Dipole coupling and error of a nanomagnet pair

Conventions
Two equal magnets have moment m and a common easy axis, which is the y axis. Each moment points along +y or −y, and the signs s₁ = ±1 and s₂ = ±1 label the states. No external field acts. All formulas are in SI units, k is Boltzmann's constant and T is the temperature. The self-energy of a magnet does not change when its magnetisation is reversed, so the four states of the pair differ in the interaction energy U alone. U is zero at infinite separation. ΔE is the energy of the unfavoured relative orientation minus that of the favoured one, so ΔE ≥ 0. An error means that the pair is found in the unfavoured orientation.

Problem 1. Interaction of two point moments

Magnet 1 is a point dipole at the origin, and magnet 2 is a point dipole at (x, y, z). Find U for the four states.

Solution
With ρ² = x² + y² + z², the magnetic scalar potential of magnet 1 is

φ = s₁ m y / (4πρ³).

The field component along the easy axis is H_y = −∂φ/∂y. The product rule gives ∂(y/ρ³)/∂y = 1/ρ³ − 3y²/ρ⁵, hence

H_y = s₁ m (3y² − ρ²) / (4πρ⁵).

Outside magnet 1 the flux density is B_y = μ₀H_y. A rigid moment s₂m along y has the energy −s₂mB_y in this field. Therefore

U = s₁s₂ J, with J = (μ₀m²/4π) K and K(x, y, z) = (x² + z² − 2y²)/ρ⁵.

The two parallel states (s₁s₂ = +1) have energy J, and the two antiparallel states (s₁s₂ = −1) have energy −J. Positive J favours antiparallel moments, and negative J favours parallel ones.

Problem 2. Side by side and head to tail

The centres are a distance r apart, and the line between them makes the angle θ with the easy axis. Find J(θ), and from it ΔE for θ = 90° (side by side) and θ = 0 (head to tail).

Solution
Put y = r cos θ and ρ = r. Then x² + z² − 2y² = r²(1 − 3cos²θ), and

J = μ₀m² (1 − 3cos²θ) / (4πr³).

The two relative orientations lie at +J and −J, so ΔE = 2|J|.

Side by side: J = +μ₀m²/(4πr³). Antiparallel is favoured, and

ΔE = μ₀m²/(2πr³).

Head to tail: J = −μ₀m²/(2πr³). Parallel is favoured, and

ΔE = μ₀m²/(πr³).

At equal m and r the second gap is twice the first. Between these arrangements J changes sign where cos²θ = 1/3, which is θ = 54.7°. At this angle point moments have no preferred relative orientation.

Problem 3. Equilibrium error

The pair is in thermal equilibrium at temperature T. Find the error probability p (a) when both moments are free to flip and (b) when magnet 1 is held as an input and magnet 2 is the free output.

Solution
(a) Each state has a Boltzmann weight exp(−U/kT). Two states have the unfavoured orientation with U = +|J|, and two have the favoured one with U = −|J|. Thus

p = 2e^(−|J|/kT) / (2e^(−|J|/kT) + 2e^(|J|/kT)).

Division of numerator and denominator by the numerator, with ΔE = 2|J|, gives

p = 1 / (1 + exp(ΔE/kT)).

(b) With s₁ fixed, one unfavoured and one favoured state remain. The factors 2 disappear from the numerator and the denominator alike, and p is the same.

The odds of an error follow as

p/(1 − p) = exp(−ΔE/kT).

Since ΔE doubles on going from side by side to head to tail at the same r, the odds are squared. For ΔE/kT → 0 the error tends to 1/2, which is a random output.

Problem 4. How long the output must wait

Magnet 1 is held. The output leaves the right state at rate g₁ and the wrong state at rate g₂, both constant in time. Detailed balance requires g₁/g₂ = exp(−ΔE/kT). Find the error p(t) from a starting value p₀. Then find the time after which a random output, p₀ = 1/2, exceeds the equilibrium error by no more than a fraction f of that error.

Solution
The wrong state gains probability from the right state and loses it to the right state:

dp/dt = g₁(1 − p) − g₂p.

Setting dp/dt = 0 gives the stationary value p_eq = g₁/(g₁ + g₂). Division by g₁ and use of detailed balance turn this into 1/(1 + exp(ΔE/kT)), the result of Problem 3. The deviation p − p_eq obeys a linear equation with decay rate g₁ + g₂, so

p(t) = p_eq + (p₀ − p_eq) exp(−(g₁ + g₂)t).

The condition p(t) − p_eq = f p_eq with p₀ = 1/2 gives

exp((g₁ + g₂)t) = (1/2 − p_eq)/(f p_eq).

From 1/p_eq = 1 + exp(ΔE/kT) it follows that (1/2 − p_eq)/p_eq = (exp(ΔE/kT) − 1)/2. The waiting time, counted in relaxation times 1/(g₁ + g₂), is therefore

n = (g₁ + g₂)t = ln[(exp(ΔE/kT) − 1)/(2f)],

provided the argument of the logarithm is at least 1. For ΔE ≫ kT this becomes n ≈ ΔE/kT − ln(2f). At a given relaxation time, a lower equilibrium error thus takes longer to reach.

Problem 5. Spacing for a target error

Two point moments stand side by side. Find the spacing at which the equilibrium error equals a target p between 0 and 1/2, and find how the error odds respond to a small change of spacing.

Solution
The odds formula gives ΔE = kT ln((1 − p)/p). Equating this to μ₀m²/(2πr³) and solving for r gives

r_p = [ μ₀m² / (2πkT ln((1 − p)/p)) ]^(1/3).

The error falls as r shrinks, so r_p is the largest spacing that meets the target. In the head-to-tail arrangement ΔE has an extra factor 2, and the permitted spacing is larger by the factor 2^(1/3).

For the response to spacing, take the logarithm of the odds:

ln(p/(1 − p)) = −ΔE/kT, with ΔE ∝ r⁻³.

Differentiation with respect to ln r gives

d ln(p/(1 − p)) / d ln r = 3ΔE/kT.

A small relative change δr/r therefore multiplies the odds by exp[3(ΔE/kT)(δr/r)] to first order in the exponent. A pair with a larger ΔE/kT has a lower error, and its odds react more strongly to the same relative change of spacing.

Problem 6. From points to blocks

Each magnet is now a rectangular block with length L along the easy axis, width w along x and thickness t along z. It is uniformly magnetised along ±y with total moment m. The centres are displaced by r > w along x, so the blocks stand side by side without overlap. Find ΔE and its ratio G to the point value μ₀m²/(2πr³).

Solution
The magnetisation has magnitude M = m/(Lwt). It is uniform, so there is no magnetic charge in the interior. The two end faces, each of area wt, carry surface charge densities +M and −M. The total charge of a face has magnitude q = Mwt = m/L.

Two charges q₁ and q₂ at distance D have the interaction energy μ₀q₁q₂/(4πD). In a parallel state the two pairs of like faces lie at equal y, and the two pairs of unlike faces are displaced by L along y. Let d be the distance between two face points projected on the xz plane. Then

J = 2(μ₀q²/4π) ⟨1/d − 1/√(d² + L²)⟩,

where the brackets mean an average over both faces.

The average needs the distribution of coordinate differences. If two coordinates are independent and uniform over a width w, their difference is wu, where u has the density 1 − |u| on −1 < u < 1. The thickness gives tv with the same density for v. Hence

d² = (r + wu)² + (tv)².

With ΔE = 2J and q = m/L,

ΔE = (μ₀m²/πL²) ⟨1/d − 1/√(d² + L²)⟩.

Division by the point value gives

G = (2r³/L²) ⟨1/d − 1/√(d² + L²)⟩.

The error formula of Problem 3 keeps its form, with ΔE = G μ₀m²/(2πr³). That derivation used the two energies ±J and made no use of the shape of the magnets.

Problem 7. Leading effect of size

Expand G for r much larger than L, w and t. Decide when the finite size weakens the coupling.

Solution
A uniform block is a sum of equal point dipoles, so J is also μ₀m²/(4π) times the average of K from Problem 1 over all pairs of points. This means G = r³⟨K⟩, with K taken at (r + wu, Ls, tv). The three variables u, s and v are independent, each with the density 1 − |u| and its analogues.

Expand K about (r, 0, 0). The averages of u, s and v vanish by symmetry, and so do those of their mixed products. The mean squares are

⟨u²⟩ = 2∫₀¹ (1 − u)u² du = 1/6,

and likewise for s and v. The second derivatives of K at (r, 0, 0) are

∂²K/∂x² = 12/r⁵, ∂²K/∂y² = −9/r⁵, ∂²K/∂z² = −3/r⁵.

The second-order Taylor term is half the sum of each derivative times its mean square:

G = 1 + (12w² − 9L² − 3t²)/(12r²) + … = 1 + (4w² − 3L² − t²)/(4r²) + …

The omitted terms start at order r⁻⁴. To the order shown, length and thickness weaken the side-by-side coupling, while width strengthens it. The net effect is a weakening if 3L² + t² > 4w².

Problem 8. Cobalt islands side by side

Two islands measure 30 × 50 × 5 nm and are held at 300 K. The easy axis lies along the 50 nm edge, and the islands are displaced along the 30 nm edge. Find the coupling and the equilibrium error at centre spacings of 60, 80 and 100 nm, for point moments and for blocks. Then choose a spacing for a target error of 10⁻⁶.

Data and model
The spin moment of hcp cobalt is 1.57 μB per atom (compiled value, Yuhao Fu 2018). The model takes this as the whole moment per atom at 300 K. It also uses an assumed atomic density of 90 nm⁻³ and uniform magnetisation. The results below belong to this model.

Solution
The volume is 7500 nm³. The magnetisation is the atomic density times the moment per atom, M = 1.31 × 10⁶ A/m, and the moment of an island is m = 9.83 × 10⁻¹⁸ A m². The thermal energy is kT = 25.9 meV.

Point moments, with ΔE = μ₀m²/(2πr³) and p = 1/(1 + exp(ΔE/kT)):

r = 60 nm: ΔE = 558 meV, ΔE/kT = 21.6, p = 4.19 × 10⁻¹⁰
r = 80 nm: ΔE = 236 meV, ΔE/kT = 9.11, p = 1.11 × 10⁻⁴
r = 100 nm: ΔE = 121 meV, ΔE/kT = 4.66, p = 0.00934

Blocks, with ΔE multiplied by G from Problem 6, where L = 50 nm, w = 30 nm and t = 5 nm:

r = 60 nm: G = 0.780, ΔE/kT = 16.8, p = 4.83 × 10⁻⁸
r = 80 nm: G = 0.863, ΔE/kT = 7.86, p = 3.87 × 10⁻⁴
r = 100 nm: G = 0.908, ΔE/kT = 4.24, p = 0.0143

In both models the antiparallel orientation is favoured. G is below 1 at all three spacings and rises with r, in line with the condition 3L² + t² > 4w², which these islands meet. Because ΔE stands in an exponent, the reduction has a large effect on the error: at 60 nm the block model gives 115 times the point value.

For the target, Problem 5 gives a point-model spacing of r_p = 69.6 nm, which leaves a gap of 39.6 nm between the facing edges. At this spacing the blocks have G = 0.826, and their error is 1.10 × 10⁻⁵, which is 11.0 times the target. The islands must therefore stand closer than r_p. The spacing of 60 nm meets the target in the block model, with p = 4.83 × 10⁻⁸.

The error of point moments climbs steeply with the centre spacing r and crosses the target at r_p. The separate marks give the block model at four spacings, for the same islands at 300 K. They all lie above the curve, and on the logarithmic scale they approach it as r grows.

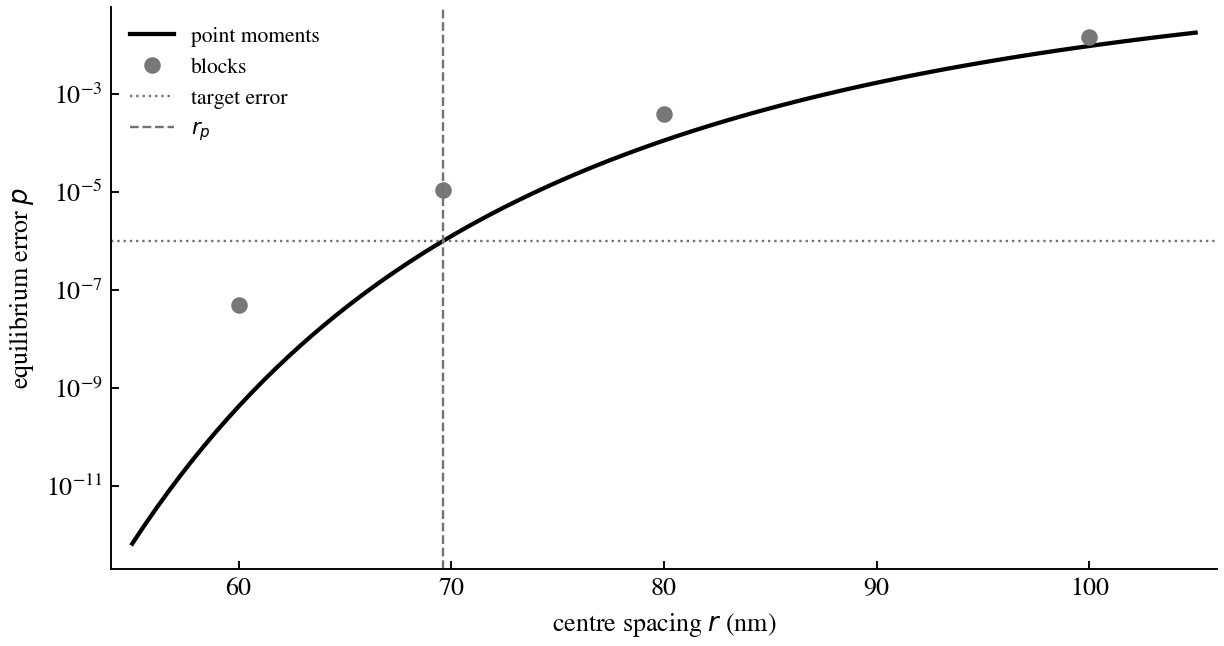

This error refers to equilibrium. By Problem 4, an output that starts at random at 60 nm comes within a fraction f = 0.1 of its equilibrium error after n = 18.5 relaxation times.

The result for the block pair at 60 nm and 300 K is an antiparallel preference of ΔE = 436 meV and an equilibrium error of 4.83 × 10⁻⁸.